## Appendix: The Helmholtz kernel of nonlocal elasticity and its constant from lattice matching

### 1. Premises and conventions

The body is an infinite, homogeneous crystal with stiffness $C_{ijkl}$ and density $\rho$. Strains are small, and $\varepsilon_{ij}$ is the symmetric gradient of the displacement $u_i$. Body forces are absent. Define the local stress

$$t_{ij}(\mathbf x)=C_{ijkl}\,\varepsilon_{kl}(\mathbf x). \tag{1}$$

Eringen's integral law takes the stress at a point to be a weighted mean of the local stress,

$$\sigma_{ij}(\mathbf x)=\int \alpha(|\mathbf x-\mathbf x'|)\,t_{ij}(\mathbf x')\,dV', \tag{2}$$

with the same scalar, isotropic kernel $\alpha$ for all components. The equation of motion is $\partial_j\sigma_{ij}=\rho\,\ddot u_i$. All fields are smooth and bounded, with bounded derivatives.

The kernel is required to be the decaying Green function of $1-l^2\nabla^2$, where $l>0$ is a length. The constant $e_0$ is defined by $l=e_0d$, where $d$ is the distance between neighbouring atomic planes normal to the wave vector. Frequencies $\omega$ are angular frequencies, and wave numbers $k$ are positive.

### 2. The kernel

Away from the origin the Green function obeys $\alpha=l^2\nabla^2\alpha$. For a function of $r$ alone, $\nabla^2\alpha=(r\alpha)''/r$, so that $(r\alpha)''=r\alpha/l^2$. The decaying solution is

$$\alpha(r)=\frac{A\,e^{-r/l}}{r}. \tag{3}$$

The strength of the source at the origin fixes $A$. Let $\varphi$ be a smooth function that is bounded together with its derivatives. Apply Green's second identity in the region $r>\epsilon$. Its inner boundary has the outward normal $-\hat{\mathbf r}$, and the surface term at infinity vanishes because $\alpha$ decays exponentially. Since $\alpha-l^2\nabla^2\alpha=0$ in this region,

$$\int_{r>\epsilon}\alpha\,(\varphi-l^2\nabla^2\varphi)\,dV=-l^2\oint_{r=\epsilon}\varphi\,\alpha'\,dS+l^2\oint_{r=\epsilon}\alpha\,\partial_r\varphi\,dS. \tag{4}$$

Let $\epsilon\to0$. The last term vanishes, because $4\pi\epsilon^2\alpha(\epsilon)\to0$ and $\partial_r\varphi$ is bounded. In the other surface term,

$$-4\pi l^2\epsilon^2\alpha'(\epsilon)=4\pi l^2A\left(1+\frac{\epsilon}{l}\right)e^{-\epsilon/l}\;\to\;4\pi l^2A .$$

The volume integral converges to the integral over all space, because a $1/r$ singularity is integrable in three dimensions. A unit source therefore requires $4\pi l^2A=1$, and

$$\alpha(r)=\frac{e^{-r/l}}{4\pi l^2\,r},\qquad \int\alpha\,(\varphi-l^2\nabla^2\varphi)\,dV=\varphi(0). \tag{5}$$

The choice $\varphi=1$ gives $\int\alpha\,dV=1$. A uniform strain thus produces the classical stress $\sigma_{ij}=t_{ij}$.

### 3. From the integral law to the differential law

With $\mathbf s=\mathbf x'-\mathbf x$, the integral law (2) reads

$$\sigma_{ij}(\mathbf x)=\int\alpha(|\mathbf s|)\,t_{ij}(\mathbf x+\mathbf s)\,dV_s .$$

The kernel is integrable and the derivatives of $t_{ij}$ are bounded, so differentiation may be taken under the integral. Derivatives of $t_{ij}(\mathbf x+\mathbf s)$ with respect to $\mathbf x$ equal those with respect to $\mathbf s$. Applying (5) to $\varphi(\mathbf s)=t_{ij}(\mathbf x+\mathbf s)$ gives

$$(1-l^2\nabla^2)\,\sigma_{ij}=C_{ijkl}\,\varepsilon_{kl}. \tag{6}$$

Conversely, (6) has one bounded solution in the class of fields considered. The difference $h$ of two solutions satisfies $h-l^2\nabla^2h=0$. Inserting $\varphi(\mathbf s)=h(\mathbf x+\mathbf s)$ into (5) makes the left side zero and the right side $h(\mathbf x)$, so $h=0$ everywhere. In the infinite body the laws (2) and (6) are therefore equivalent.

### 4. Longitudinal waves along [100]

Take a cubic crystal with its cube axes along $x,y,z$, and let

$$u_x=U e^{i(kx-\omega t)},\qquad u_y=u_z=0 .$$

The sole nonzero strain is $\varepsilon_{xx}=ik\,u_x$. The local stress has the components $t_{xx}=C_{11}\varepsilon_{xx}$ and $t_{yy}=t_{zz}=C_{12}\varepsilon_{xx}$, and its shear components vanish. Because the fields depend on $x$ and time alone, the $y$ and $z$ equations of motion are satisfied identically.

For this plane wave $\nabla^2$ acts as $-k^2$, and (6) gives

$$\sigma_{xx}=\frac{C_{11}\,ik\,u_x}{1+l^2k^2}. \tag{7}$$

The same factor follows from the integral law. Integrating (5) over a plane at distance $|x|$ from the origin, with $r\,dr$ replacing the in-plane radius times its differential, yields the one-dimensional kernel

$$\int_{|x|}^{\infty}\alpha(r)\,2\pi r\,dr=\frac{e^{-|x|/l}}{2l},\qquad \int_{-\infty}^{\infty}\frac{e^{-|x|/l}}{2l}\,e^{-ikx}\,dx=\frac{1}{1+l^2k^2}. \tag{8}$$

Substitution of (7) into $\partial_x\sigma_{xx}=\rho\,\ddot u_x$ gives $-C_{11}k^2/(1+l^2k^2)=-\rho\,\omega^2$, hence

$$\omega_E^2=\frac{c^2k^2}{1+l^2k^2},\qquad c^2=\frac{C_{11}}{\rho}. \tag{9}$$

The subscript $E$ marks the nonlocal continuum.

### 5. The lattice branch

In an fcc crystal with cubic lattice constant $a$, the $x$ coordinates of the atoms are multiples of $a/2$. The planes normal to [100] therefore have the spacing $d=a/2$. With one atom per primitive cell, a wave travelling along [100] displaces all atoms of such a plane equally. The fourfold axis along [100] permits a purely longitudinal mode.

The lattice model is harmonic, and its premise is that forces act between adjacent planes alone, apart from forces within a plane. The latter contribute nothing here, since atoms of one plane have no relative displacement. Let $\kappa$ be the force constant per area between adjacent planes. The mass per area of a plane is $\rho d$, and

$$\rho d\,\ddot u_n=\kappa\,(u_{n+1}+u_{n-1}-2u_n). \tag{10}$$

Inserting $u_n=Ue^{i(knd-\omega t)}$ gives

$$\rho d\,\omega^2=\kappa\,(2-e^{ikd}-e^{-ikd})=4\kappa\sin^2\frac{kd}{2}.$$

For $k\to0$ this becomes $\omega^2=(\kappa d/\rho)k^2$. Equality with the sound speed in (9) requires $\kappa=C_{11}/d$. The Born–von Kármán branch is then

$$\omega_L^2=\frac{4c^2}{d^2}\sin^2\frac{kd}{2},\qquad 0<k\le\frac{\pi}{d}. \tag{11}$$

The zone boundary is at $k=\pi/d=2\pi/a$.

### 6. Matching

Write $\theta=kd$. With $l=e_0d$, the two branches are

$$\omega_E^2=\frac{c^2k^2}{1+e_0^2\theta^2},\qquad \omega_L^2=\frac{c^2k^2}{1+g(\theta)\,\theta^2},\qquad g(\theta)=\frac{1}{4\sin^2(\theta/2)}-\frac1{\theta^2}. \tag{12}$$

The second form is (11) rewritten, because $1+g\theta^2=\theta^2/[4\sin^2(\theta/2)]$. The frequencies agree at a chosen $\theta$ if and only if $e_0^2=g(\theta)$.

**Zone boundary.** At $\theta=\pi$ the sine equals 1, so $e_0^2=1/4-1/\pi^2$ and

$$e_{\rm ZB}=\frac{\sqrt{\pi^2-4}}{2\pi}. \tag{13}$$

Its value is 0.386.

**Long wavelength.** Expansion in $\theta$ gives

$$\omega_L^2=c^2k^2\left(1-\frac{\theta^2}{12}+\dots\right),\qquad \omega_E^2=c^2k^2\left(1-e_0^2\theta^2+\dots\right).$$

Agreement of the first dispersive terms requires

$$e_{\rm LW}=\frac{1}{\sqrt{12}}. \tag{14}$$

Its value is 0.289. Both constants refer to the plane spacing $d$. For the fcc [100] branch the ratio to the cubic lattice constant is half as large, $l/a=e_0/2$.

### 7. Sign of the mismatch between the matching points

The partial-fraction expansion $1/\sin^2z=\sum_{n}(z-n\pi)^{-2}$, summed over all integers $n$ and taken at $z=\theta/2$, turns $g$ into

$$g(\theta)=\sum_{n=1}^{\infty}\left[\frac1{(2\pi n-\theta)^2}+\frac1{(2\pi n+\theta)^2}\right]. \tag{15}$$

The term $n=0$ has cancelled against $-1/\theta^2$. The series may be differentiated term by term for $0<\theta\le\pi$, with the result

$$g'(\theta)=2\sum_{n=1}^{\infty}\left[\frac1{(2\pi n-\theta)^3}-\frac1{(2\pi n+\theta)^3}\right]>0 .$$

Hence $g$ rises strictly from its limit $1/12$ at $\theta\to0$ to $1/4-1/\pi^2$ at $\theta=\pi$. By (12), three statements follow:

- With $e_0=e_{\rm ZB}$, the continuum frequency lies below the lattice frequency for $0<\theta<\pi$ and meets it at $\theta=\pi$.
- With $e_0=e_{\rm LW}$, the continuum frequency lies above the lattice frequency for $0<\theta\le\pi$.
- No single $e_0$ reproduces the whole branch, since $g$ is not constant.

The slopes at the zone boundary also differ. From (9), $d\omega_E/dk=c\,(1+l^2k^2)^{-3/2}$. With $e_0=e_{\rm ZB}$ and $\theta=\pi$, the bracket equals $\pi^2/4$, and the group velocity is $8c/\pi^3$. From (11), the lattice group velocity is $c\cos(\theta/2)$, which vanishes there.

### 8. Numerical illustration: the longitudinal [100] branch of aluminium

The stiffness is $C_{11}=$ 106.75 GPa at room temperature (compiled value, Blaschke). The atomic mass is $m=$ 26.98 amu. The cubic lattice constant is an assumed model parameter, $a=$ 0.4 nm, so the lengths and frequencies below belong to the model crystal.

The plane spacing is $d=a/2=$ 0.200 nm. Four atoms per cubic cell give $\rho=4m/a^3=$ 2800 kg/m³, and (9) gives $c=$ 6170 m/s. The two matchings yield

- zone boundary: $l=e_{\rm ZB}d=$ 0.0771 nm,
- long wavelength: $l=e_{\rm LW}d=$ 0.0577 nm.

At the zone boundary the lattice frequency is $\omega_L=2c/d=2\sqrt{C_{11}a/m}$. The table lists $\hbar\omega$ in meV from (11) and (9), halfway to the zone boundary and at it.

| $kd$ | Lattice | Continuum, $e_{\rm ZB}$ | Continuum, $e_{\rm LW}$ |
|---|---|---|---|
| $\pi/2$ | 28.7 | 27.3 | 29.1 |
| $\pi$ | 40.6 | 40.6 | 47.3 |

Halfway to the boundary, the zone-boundary matching lies 5.0 percent below the lattice value, and the long-wavelength matching lies 1.2 percent above it. At the boundary the latter excess is 16.4 percent. By (12), the ratio $\omega_E/\omega_L$ depends on $\theta$ and $e_0$ alone, so these percentages do not depend on the assumed lattice constant.

How far does each matching depart from the lattice branch across the zone? The plot shows the relative deviation $\omega_E/\omega_L-1$ against $kd/\pi$, with $e_0$ held at $e_{\rm ZB}=$ 0.386 or at $e_{\rm LW}=$ 0.289. The zone-boundary matching falls furthest below the lattice beyond the halfway point and recovers at the boundary, while the long-wavelength matching stays close at small $k$ and has its largest excess at the boundary.

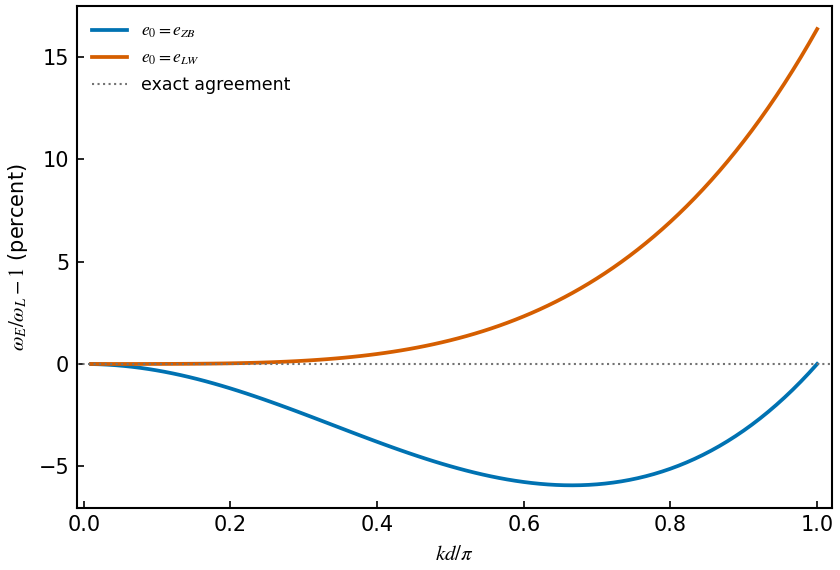

